## How the first-order asymmetry responds to overlay, thickness and absorption

Two weak, mirror-symmetric gratings of pitch $P=$ 1000 nm lie on the upper and lower faces of an amorphous carbon hard mask. Light of vacuum wavelength $\lambda=$ 850 nm, polarized along the lines, arrives at normal incidence. The top grating is displaced by $e=$ 20 nm towards $+x$ relative to the bottom one. How does $\Delta I=I_{+1}-I_{-1}$ respond if, one at a time,

1. the overlay $e$ is doubled,
2. the carbon is made 100 nm thicker,
3. its extinction coefficient $\kappa$ is doubled?

**Model.** Fields vary as $e^{-i\omega t}$, and order $m=\pm1$ carries the lateral factor $e^{2\pi i m x/P}$. Each detected path contains one diffraction event; repeated reflections in the film are left out. Displacing the top grating multiplies its amplitude $A$ by $e^{-im\varphi}$, with $\varphi=2\pi e/P$. With $I_m=|U_m|^2$,

$$U_m=Ae^{-im\varphi}+Be^{i\beta},\qquad I_m=A^2+B^2+2AB\cos(\beta+m\varphi),$$

$$\Delta I=-4AB\sin\beta\,\sin\varphi .$$

Light reaching the bottom grating crosses the film vertically on the way down and as a diffracted order on the way up. For thickness $d$ and index $N=n+i\kappa$,

$$Be^{i\beta}=B_0e^{iqd},\qquad q=\frac{2\pi}{\lambda}\left[N+\sqrt{N^2-(\lambda/P)^2}\right].$$

Hence $\beta=d\,\mathrm{Re}\,q$ and $B=B_0e^{-d\,\mathrm{Im}\,q}$. The model assumes $n=$ 1.8, $\kappa=$ 0.1, $d=$ 550 nm and a real, positive $B_0$. $A$ and $B_0$ are held fixed in all changes.

**Prediction by reasoning.**

1. *Overlay.* Only $\sin\varphi$ changes. Its ratio is $\sin2\varphi/\sin\varphi=2\cos\varphi$, so $\Delta I$ keeps its sign and grows by slightly less than a factor of two.

2. *Thickness.* $\Delta I$ vanishes whenever $\beta$ is a multiple of $\pi$. The zeros on either side of the initial thickness are at $4\pi/\mathrm{Re}\,q=$ 502 nm and $5\pi/\mathrm{Re}\,q=$ 627 nm. The thicker film, at 650 nm, has passed the upper zero, so the sign reverses. It lies closer to a zero than the initial film did, which lowers $|\sin\beta|$, and absorption lowers $B$. The magnitude therefore falls.

3. *Extinction.* To first order in $\kappa$, $q$ changes by

$$\delta q=\frac{2\pi i\kappa}{\lambda}\left[1+\frac{n}{\sqrt{n^2-(\lambda/P)^2}}\right].$$

This is imaginary: $B$ falls while $\beta$ stays fixed at this order. The sign remains and the magnitude drops.

**Calculation.** The full complex $q$ gives the following values; the last column is the ratio to the initial $\Delta I$.

| Case | $\beta/\pi$ | $B/B_0$ | $\Delta I/(AB_0)$ | Ratio |
|---|---:|---:|---:|---:|
| Initial | 4.384 | 0.420 | -0.197 | 1 |
| $e$ doubled | 4.384 | 0.420 | -0.390 | 1.984 |
| Thicker carbon | 5.181 | 0.359 | 0.097 | -0.492 |
| $\kappa$ doubled | 4.387 | 0.177 | -0.083 | 0.422 |

All three predictions are confirmed. The thickness change reverses $\Delta I$ although the overlay is unchanged, so the sign of $\Delta I$ gives the direction of a small overlay once the sign of $\sin\beta$ is known.

Doubled overlay and doubled extinction are each compared with the initial settings, $e=$ 20 nm and $\kappa=$ 0.1, by plotting $\Delta I/(AB_0)$ against the carbon thickness $d$, with $P=$ 1000 nm, $\lambda=$ 850 nm and $n=$ 1.8 held fixed. Doubling $e$ enlarges the swings and doubling $\kappa$ shrinks them, while the zeros stay almost in place. Between the two marked thicknesses all three curves change sign, near $d=$ 627 nm.

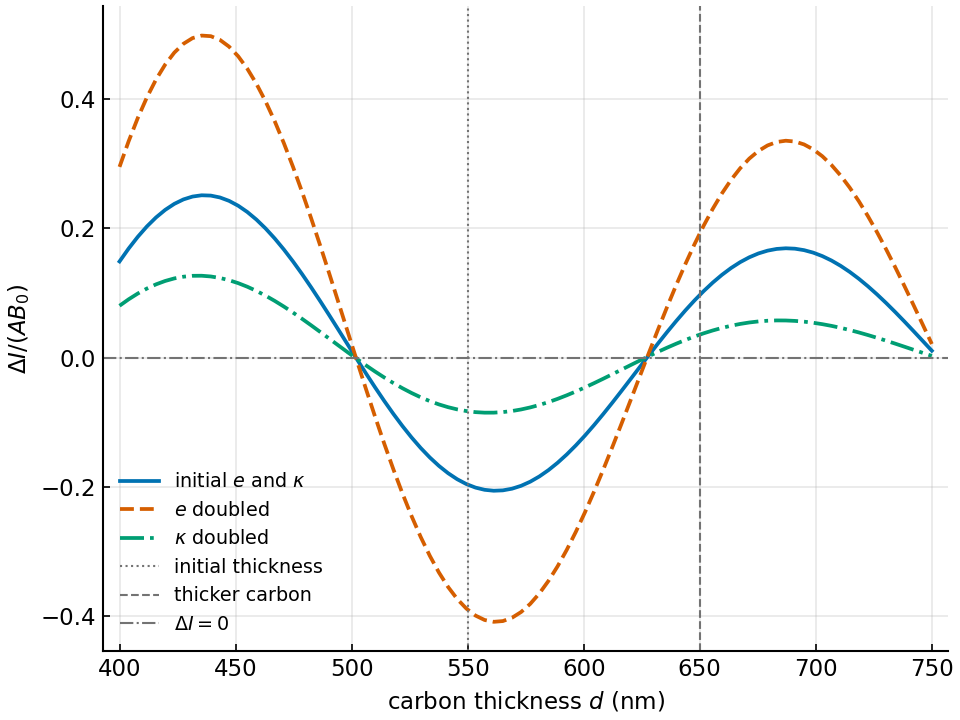

